Dear colleague,

The modified Bloch equations that you want to fit to your low-field Mn²⁺ solutions assume that the correlation time τ of the random coupling is short. I show below where that assumption enters and what replaces it to first order in τ. For a line wider than the Larmor frequency, the correction is set by the ratio of τ to the relaxation time T, and it rescales the parameters of the absorption curve without changing its form.

The equations in question are

dM/dt = γB × M − (M − χ₀B)/T.   (1)

Here M is the magnetization, B(t) the total applied field, static plus radio-frequency, and χ₀ the static ratio M/B. I take γ = gμB/ħ positive, so that an ion has the moment −ħγS and precesses counterclockwise about B. Hamiltonians are in units of angular frequency.

For the ion I use a model with an assumed spin S = 5/2, an assumed g = 2, no nuclear spin and no coupling to other ions. The solvent acts through a fluctuating zero-field splitting V:

H = γB(t)·S + V(t),   V = Σₙ fₙ(t)Aₙ.   (2)

The five operators Aₙ are (3Sz² − S²)/√6, (Sx² − Sy²)/√2, and (SxSy + SySx)/√2 with its two cyclic partners. They obey tr(AₙAₚ) = 56δₙₚ, while tr(SᵢSⱼ) = (35/2)δᵢⱼ. The fₙ are classical Gaussian Markov variables of zero mean, with

⟨fₙ(t)fₚ(t − s)⟩ = (Δ²/5) δₙₚ exp(−|s|/τ).

The equal variances make the solvent isotropic, and Δ measures the strength of the splitting.

I work to first order in 1/Θ, where Θ is the temperature, and take as a premise that the solvent keeps the thermal state ρeq = (1 − ħH/kBΘ)/6 stationary when B is held fixed. For N ions per unit volume this state has the magnetization χ₀B, with χ₀ = 35Nħ²γ²/(12kBΘ). The deviation σ = ρ − ρeq of the density matrix is itself of first order in 1/Θ. It therefore evolves with the fₙ as prescribed noise, since the reaction of the spin on the solvent would bring a further factor 1/Θ. Its source is the change of ρeq with the field:

dσ/dt = −i[H, σ] + (ħγ/(6kBΘ)) S·dB/dt.   (3)

The magnetization carried by σ is

m = −Nħγ tr(S⟨σ⟩) = M − χ₀B.

The departure from χ₀ times the instantaneous field is thus the natural variable, and no condition on τ has been used so far.

Now split σ into its mean and a fluctuating part. To first order in V the fluctuating part is −i∫₀^∞ ds U[V(t − s), ⟨σ(t − s)⟩]U†, where U is the propagator of the Zeeman term from t − s to t. Putting this back into (3) and averaging gives the relaxation term

−(Δ²/5) ∫₀^∞ ds exp(−s/τ) Σₙ [Aₙ, U[Aₙ, ⟨σ(t − s)⟩]U†].

For the moment keep the part of ⟨σ⟩ that is linear in S, which is its tensor component of rank 1. The Aₙ form a tensor of rank 2, so [Sᵢ, Aₙ] = Σₚ Aₚ(Lᵢ)ₚₙ, where the Lᵢ are the 5 × 5 matrices of angular momentum 2. Likewise UAₙU† = Σₚ AₚWₚₙ, where W represents the rotation that the field produces during the interval s. Moving the commutators around the trace gives

Σₙ tr(Sᵢ[Aₙ, U[Aₙ, Sⱼ]U†]) = 56 tr(LᵢWLⱼ).

With tr(LᵢLⱼ) = 10δᵢⱼ, the equation for m becomes

dm/dt = γB × m − χ₀ dB/dt − (1/T) ∫₀^∞ (ds/τ) exp(−s/τ) K m(t − s),   (4)

Kᵢⱼ = tr(LᵢWLⱼ)/10,   1/T = 32Δ²τ/5.   (5)

In going from (4) to (1), the assumption of short τ enters twice. First, one sets W = 1, and hence K = 1, which needs γ|B|τ ≪ 1. Second, one replaces m(t − s) by m(t). Since m changes through the drive, at angular frequency ω, and through its own decay, this needs ωτ ≪ 1 and τ ≪ T as well. After both steps the integral is m(t). Because B × m = B × M, equation (4) is then equation (1), with the same time T for the longitudinal and transverse components.

In your setting the half-width 1/T exceeds the Larmor frequency ω₀ = γB₀ of the static field B₀. Hence τ/T is larger than ω₀τ, and comparing τ with the Larmor period is the weaker of these two tests.

To find the first correction, put

ε = τ/T

and expand in ε with T, the fields and the frequency held fixed. The products ωτ and γ|B|τ then count as first order. Inside the integral we need

W = 1 − isγB·L,   m(t − s) = m(t) − s dm/dt.

The trace of three L matrices is a rotationally invariant tensor with three indices, so it is a multiple of the Levi-Civita symbol. The relation [Lx, Ly] = iLz fixes the multiple through tr(LxLyLz) = 5i. It follows that

K m = m + (s/2) γB × m.

During the memory interval the kernel therefore turns m through half the Larmor angle. The mean of s under the exponential weight is τ, so the integral in (4) equals m − τ dm/dt + (τ/2)γB × m. Collecting terms,

(1 − ε) dm/dt = (1 − ε/2) γB × m − χ₀ dB/dt − m/T.   (6)

I left out two things on the way to (4), and both have to be counted before (6) can stand as the complete first-order equation.

The first is the part of ⟨σ⟩ with rank above 1. At W = 1 the relaxation term is invariant under rotations and does not mix ranks. The precession does not mix them either, and the source in (3) has rank 1. Another rank can thus be generated with an amplitude of order ε at most, and its return into m costs another factor ε. It does not contribute at first order.

The second is the higher orders in V. The odd orders vanish for Gaussian noise of zero mean. The fourth-order term has three time integrals, each cut off at τ, so its size is Δ⁴τ³, which by (5) is of order ε/T. That is the same order as the terms I have kept. Its dependence on the field and its delay, however, each cost a further factor τ. At first order it can therefore be evaluated at zero field and without delay, and isotropy then makes it a multiple of m. It changes the value of 1/T by a relative amount of order ε and leaves the form of (6) as it is. The sixth-order term is of order ε²/T. From here on T denotes the corrected time, of which (5) gives the leading value.

Now let B₀ lie along z, and let a field of amplitude B₁ rotate counterclockwise in the xy plane at angular frequency ω. Use rotating axes with x along this field. In the steady state m is constant in these axes, so dm/dt = ωẑ × m and dB/dt = ωB₁ŷ. With the abbreviations

a = [(1 − ε/2)ω₀ − (1 − ε)ω]T,   b = (1 − ε/2)γB₁T,

the three components of (6) read

mx = −a my,   my = a mx − b mz − χ₀B₁ωT,   mz = b my.

The absorption signal is the component of M that lags the rotating field by a quarter turn, v = −My = −my. The power absorbed per unit volume is B·dM/dt = ωB₁v. Eliminating mx and mz gives

v = χ₀B₁ωT / (1 + a² + b²).   (7)

At ε = 0 this is the absorption that follows from (1),

v₀ = χ₀B₁ωT / [1 + (ω − ω₀)²T² + γ²B₁²T²].   (8)

At B₀ = 0 the denominator of (7) is 1 + b² + (1 − ε)²ω²T². The zero-field absorption therefore stays finite and keeps the Debye form in ω. Its maximum lies at ω = √(1 + b²)/[(1 − ε)T] and has the height χ₀B₁/[2(1 − ε)√(1 + b²)]. For weak drive, b ≪ 1, its initial slope against ω is χ₀B₁T, with no factor containing ε. That slope gives you an operational definition of the corrected T.

For the size of the correction at any field, write u = (ω − ω₀)T, r = ω₀T and q = γB₁T. Expanding (7) to first order in ε, with δv = v − v₀, gives

δv/v₀ = ε (2u² + ru + q²) / (1 + u² + q²).   (9)

For weak drive the numerator is (ω − ω₀)(2ω − ω₀)T². The absorption is then lowered between ω₀/2 and ω₀ and raised outside that interval. On resonance the correction is εq²/(1 + q²), which grows with the drive but stays below ε.

The fraction in (9) is the Rayleigh quotient of the vector (1, u, q) for the symmetric matrix with rows (0, r/2, 0), (r/2, 2, 0) and (0, 0, 1). The eigenvalues of that matrix are 1 and 1 ± √(1 + r²/4), so the first-order term obeys

ε[1 − √(1 + r²/4)] ≤ δv/v₀ ≤ ε[1 + √(1 + r²/4)].   (10)

A line wider than the Larmor frequency has r < 1. The magnitude of (9) is then below (1 + √5/2)ε, whatever the detuning and the drive.

To see what a fit would report, divide (6) by 1 − ε. The result has the form of the uncorrected equation for m, with the parameters

T* = (1 − ε)T,   γ* = γ(1 − ε/2)/(1 − ε),   χ* = χ₀/(1 − ε).   (11)

To first order, γ* = γ(1 + ε/2) and χ* = χ₀(1 + ε). The vector M + (χ* − χ₀)B obeys (1) with these starred parameters, and the added term is parallel to B and absorbs nothing. So (7) is the same function as (8), with T*, γ* and χ* in place of T, γ and χ₀, and with γ*B₀ in place of ω₀. If you leave all three parameters free, the first correction produces no residual in the fit at any frequency, static field or drive.

For numbers I assume τ = 3 ps and T = 1 ns. The results belong to the model with these parameters. They give ε = 0.00300 and, from (5) at leading order, Δ/2π = 1.15 GHz. At Θ = 300 K the high-temperature parameter ħΔ/kBΘ is 1.8 × 10⁻⁴. The half-width is 1/(2πT) = 159 MHz, or 1/(γT) = 5.69 mT in field units.

Take B₀ = 3 mT. The Larmor frequency ω₀/2π is 84.0 MHz, so r = 0.528 and the line is wider than the Larmor frequency. The product ω₀τ is 0.0016. The table gives (8) and (9), first for weak drive, q → 0, and then for a strong drive of B₁ = 5 mT, for which q = 0.879.

ω/2π (MHz)  |  weak: v₀/(χ₀B₁)  |  weak: δv/v₀ (%)  |  strong: v₀/(χ₀B₁)  |  strong: δv/v₀ (%)
50  |  0.300  |  −0.0062  |  0.173  |  0.12
100  |  0.622  |  0.022  |  0.352  |  0.14
200  |  0.821  |  0.28  |  0.545  |  0.29
500  |  0.401  |  0.58  |  0.365  |  0.55

The first row lies between ω₀/2 and ω₀, which accounts for its negative weak-drive entry. At this static field the bounds (10) are −0.010 % and 0.61 %.

The expansion of the kernel can be checked by solving (4) as it stands. In axes that coincide with the rotating ones at time t,

W = exp{−is[(ω₀ − ω)Lz + γB₁Lx]} exp(−iωsLz),

and the steady state again follows from three linear equations. At 200 MHz and the strong drive this gives a relative change of 0.288 %, against 0.289 % from (9).

How large is the correction across the line, and how well does the first order describe it? The plot shows $\delta v/v_0$ against frequency at B₀ = 3 mT and ε = 0.00300: for weak drive, (9) dips to the lower bound (10) between ω₀/2 and ω₀ and rises toward the upper bound far above resonance, while for B₁ = 5 mT it stays positive throughout. The solution of (4) with the unexpanded kernel, drawn for the strong drive, follows (9) closely and falls slightly below it only at the highest frequencies, where ωτ is largest.

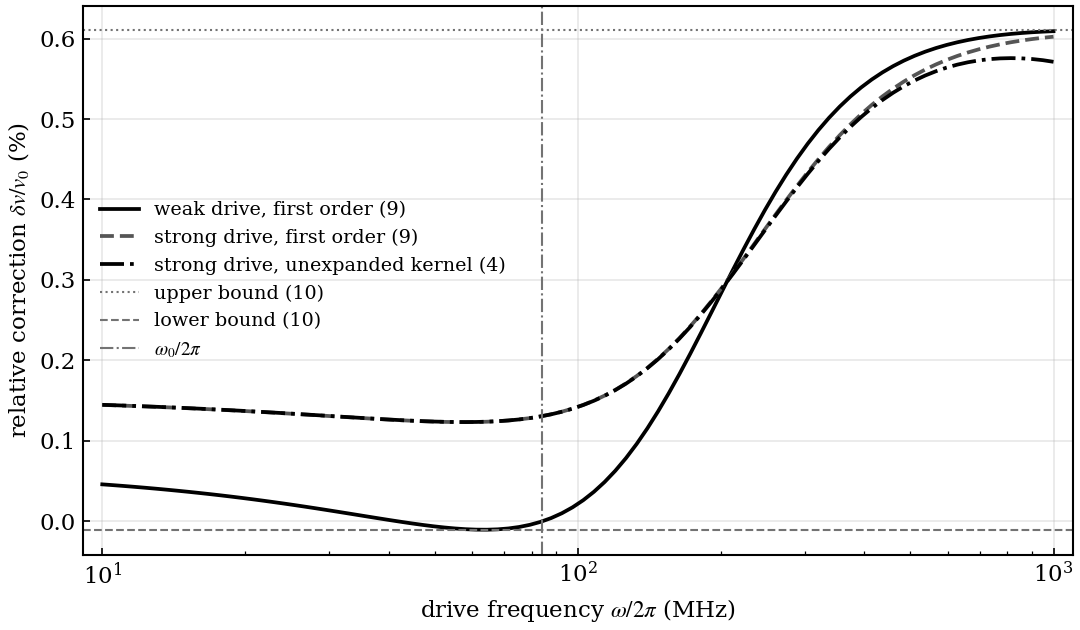

These results hold for the isotropic Gaussian Markov coupling (2), to first order in 1/Θ, and to first order in ε with ωT, ω₀T and γB₁T held fixed. Within that range, a fit of (8) to the model's absorption returns a relaxation time lower than T by 0.30 % and a susceptibility higher than χ₀ by the same fraction. It also returns an apparent g of 2.003. At your static field this moves the fitted Larmor frequency up by 126 kHz, which is the fraction ω₀τ/2 = 7.9 × 10⁻⁴ of the half-width. 